\section*{Powder penetration through a cooled exhaust line}

Hot gas carrying powder enters a duct with colder walls. The penetration $P$ is the particle number per gas mass at the outlet divided by that at the inlet. Five problems build a formula for $P$, and a sixth applies it to silicon powder in hydrogen. Stop at each prompt and commit to an answer before reading the solution.

The premises are these. The flow is steady, with gas mass flow $\dot m$. Each cross-section is well mixed, with bulk temperature $T$ and particle number density $n$, except for a thin film at the wall, whose temperature is $T_w<T$. Particles reach the wall by thermophoresis alone and stay there. They neither form nor coagulate in the line. The gas exchanges heat with the wall alone, its enthalpy per mass changes by $c_p\,dT$, and the heat carried by the particles is left out.

\subsection*{Problem 1: From heat flux to particle flux}

The thermophoretic velocity is written as
\begin{equation}
\mathbf v_{\mathrm{th}}=-K_T\,\nu\,\frac{\nabla T}{T},
\label{eq:drift}
\end{equation}
where $K_T$ is the dimensionless thermophoretic coefficient and $\nu=\mu/\rho$ is the kinematic viscosity of a gas with viscosity $\mu$ and density $\rho$. The heat flux into the wall is $q=h(T-T_w)$, with heat-transfer coefficient $h$. Find the particle flux $J$ into the wall, using the temperature gradient at the wall but evaluating $n$, $\nu$, $T$ and the gas conductivity $k$ at the bulk temperature.

\textbf{Predict:} will $J$ grow or shrink if $h$ is doubled at fixed $T$ and $T_w$?

\paragraph{Solution.} Let $y$ point from the wall into the gas. Fourier's law gives the gradient at the wall,
\begin{equation}
\left.\frac{\partial T}{\partial y}\right|_w=\frac{q}{k}=\frac{h(T-T_w)}{k}.
\end{equation}
The gradient points into the gas, so by \eqref{eq:drift} the particles drift towards the wall. Multiplying the drift speed by $n$ gives
\begin{equation}
J=n\,K_T\,\nu\,\frac{h(T-T_w)}{k\,T}.
\label{eq:flux}
\end{equation}
Doubling $h$ doubles $J$. It also doubles $q$, and this shared factor drives the rest of the derivation.

\subsection*{Problem 2: Two balances along the duct}

Let $x$ be the distance along the duct, $S$ the wetted perimeter, and $Y=n/\rho$ the particle number per gas mass. Write the balances for $Y$ and $T$.

\textbf{Predict:} which gas property will cancel when $n$ is replaced by $\rho Y$?

\paragraph{Solution.} The particle flow through a cross-section is $\dot m Y$. Over a length $dx$ it falls by $JS\,dx$. Since $n\nu=\rho Y\mu/\rho=\mu Y$, the density cancels:
\begin{equation}
\dot m\,\frac{dY}{dx}=-S\,K_T\,\mu\,Y\,\frac{h(T-T_w)}{k\,T}.
\label{eq:Y}
\end{equation}
The gas loses the heat $qS\,dx$ over the same length:
\begin{equation}
\dot m\,c_p\,\frac{dT}{dx}=-S\,h\,(T-T_w).
\label{eq:T}
\end{equation}
Using $Y$ instead of $n$ separates particle loss from the change of gas volume on cooling.

\subsection*{Problem 3: Eliminate the length}

Find $P=Y_{\mathrm{out}}/Y_{\mathrm{in}}$ for constant $K_T$ and constant Prandtl number $\mathrm{Pr}=\mu c_p/k$.

\textbf{Predict:} if you divide one balance by the other, which quantities disappear?

\paragraph{Solution.} Dividing \eqref{eq:Y} by \eqref{eq:T} removes $S$, $h$, $\dot m$ and $T-T_w$:
\begin{equation}
\frac{dY}{dT}=K_T\,\frac{\mu c_p}{k}\,\frac{Y}{T}
\quad\Longrightarrow\quad
\frac{dY}{Y}=K_T\,\mathrm{Pr}\,\frac{dT}{T}.
\end{equation}
Integration from inlet to outlet gives
\begin{equation}
P=\left(\frac{T_{\mathrm{out}}}{T_{\mathrm{in}}}\right)^{K_T\mathrm{Pr}}.
\label{eq:P}
\end{equation}
The division is valid at every $x$, so $h$, $S$ and $T_w$ may vary along the line as long as $T>T_w$. Once the two bulk temperatures are fixed, none of these quantities enters separately.

\subsection*{Problem 4: Where did the heat-transfer coefficient go?}

Take a constant wall temperature and measure position by the number of transfer units,
\begin{equation}
s(x)=\int_0^x\frac{S\,h}{\dot m\,c_p}\,dx'.
\end{equation}
Find $T(s)$, and check \eqref{eq:P} by adding up the losses along the line.

\textbf{Predict:} can a sufficiently long line remove all the powder?

\paragraph{Solution.} Equation \eqref{eq:T} becomes $dT/ds=-(T-T_w)$, so
\begin{equation}
T(s)=T_w+(T_{\mathrm{in}}-T_w)\,e^{-s}.
\label{eq:profile}
\end{equation}
The outlet temperature is reached after
\begin{equation}
N=\ln\frac{T_{\mathrm{in}}-T_w}{T_{\mathrm{out}}-T_w}
\label{eq:N}
\end{equation}
transfer units. In the same variable, \eqref{eq:Y} gives
\begin{equation}
-\ln P=K_T\mathrm{Pr}\int_0^N\frac{T-T_w}{T}\,ds
=K_T\mathrm{Pr}\int_{T_{\mathrm{out}}}^{T_{\mathrm{in}}}\frac{dT}{T},
\end{equation}
which is \eqref{eq:P} again.

For a line of fixed length, a larger $h$ raises $N$, lowers $T_{\mathrm{out}}$ and so lowers $P$. The coefficient therefore acts through the outlet temperature. As $N\to\infty$, $T_{\mathrm{out}}\to T_w$ and
\begin{equation}
P\to\left(\frac{T_w}{T_{\mathrm{in}}}\right)^{K_T\mathrm{Pr}}>0.
\label{eq:limit}
\end{equation}
Even an infinitely long line lets some powder through in this model: the driving gradient vanishes as the gas approaches the wall temperature.

\subsection*{Problem 5: Change the evaluation temperature}

Now evaluate $\rho$, $\nu$, $k$ and the denominator $T$ of \eqref{eq:drift} at the wall instead. Keep $Y$ uniform through the film, keep $T_w$ constant, and let $\mu_w c_p/k_w$ have the same constant value $\mathrm{Pr}$, where the subscript $w$ marks wall values and $c_p$ is that of the heat balance.

\textbf{Predict:} does the wall temperature still drop out?

\paragraph{Solution.} The density cancels as before, but $1/T$ in the particle balance becomes $1/T_w$. Division by the heat balance gives $dY/Y=K_T\mathrm{Pr}\,dT/T_w$, hence
\begin{equation}
P_w=\exp\!\left[-K_T\mathrm{Pr}\,\frac{T_{\mathrm{in}}-T_{\mathrm{out}}}{T_w}\right].
\label{eq:Pw}
\end{equation}
The coefficient $h$ still cancels, but $T_w$ remains. Because $T_w<T$ all along the line, $1/T_w>1/T$ and $P_w<P$ for positive $K_T\mathrm{Pr}$. The independence of wall temperature in \eqref{eq:P} thus rests on evaluating thermophoresis at the bulk temperature.

\subsection*{Problem 6: Silicon powder in hydrogen}

Hydrogen carrying silicon powder cools from 900 K to 400 K. Take the assumed values $K_T=0.55$ and $\mathrm{Pr}=0.7$, both constant. Compare two lines with assumed wall temperatures of 300 K and 350 K. Find the penetration, the deposited fraction and the change in particle number per gas volume. For the last quantity, treat hydrogen as an ideal gas with equal inlet and outlet pressures.

\textbf{Predict:} powder is lost to the wall, so does the number per volume fall?

\paragraph{Solution.} The exponent is $K_T\mathrm{Pr}=0.385$, and \eqref{eq:P} gives
\begin{equation}
P=\left(\frac{400}{900}\right)^{0.385}=0.732.
\end{equation}
The model deposits 26.8\% of the entering particles. Both lines have this same penetration, although \eqref{eq:N} requires different numbers of transfer units:

\begin{center}
\begin{tabular}{cccc}
$T_w$ (K) & $N$ & $P$, bulk evaluation & $P_w$, wall evaluation\\
\hline
300 & 1.79 & 0.732 & 0.526\\
350 & 2.40 & 0.732 & 0.577
\end{tabular}
\end{center}

If $Sh/(\dot m c_p)$ is constant and equal in both lines, length is proportional to $N$. The line with the warmer wall must then be 1.34 times as long to reach the same outlet temperature.

Wall evaluation gives the lower penetration at every outlet temperature below that of the inlet, and the colder wall gives the lowest, while a single bulk curve serves both lines. The penetration is plotted against $T_{\mathrm{out}}$ for gas entering at 900 K, with $K_T\mathrm{Pr}=0.385$ and the walls held at 300 K and 350 K.

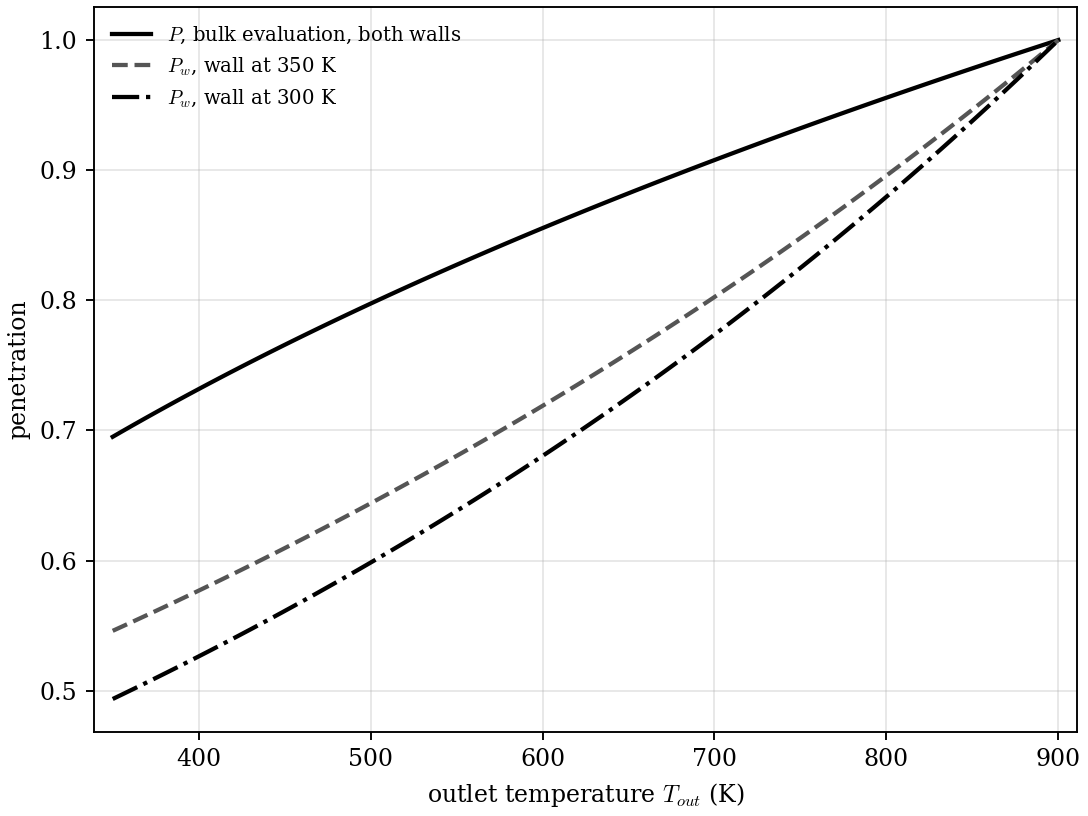

For the number per volume, $n=\rho Y$ and $\rho\propto1/T$ at equal pressures, so
\begin{equation}
\frac{n_{\mathrm{out}}}{n_{\mathrm{in}}}
=P\,\frac{T_{\mathrm{in}}}{T_{\mathrm{out}}}
=\left(\frac{T_{\mathrm{in}}}{T_{\mathrm{out}}}\right)^{1-K_T\mathrm{Pr}}
=1.65.
\end{equation}
The number per volume rises despite the deposition, because the gas contracts by a larger factor than the particle number falls. Comparing inlet and outlet counts per volume would therefore hide the loss; counts per gas mass reveal it.

Finally, extend the line with the 300 K wall without limit. By \eqref{eq:limit} the penetration falls from 0.732 to 0.655, and no further. These penetrations belong to the model with the assumed $K_T$ and $\mathrm{Pr}$, through which the powder and the gas enter the result.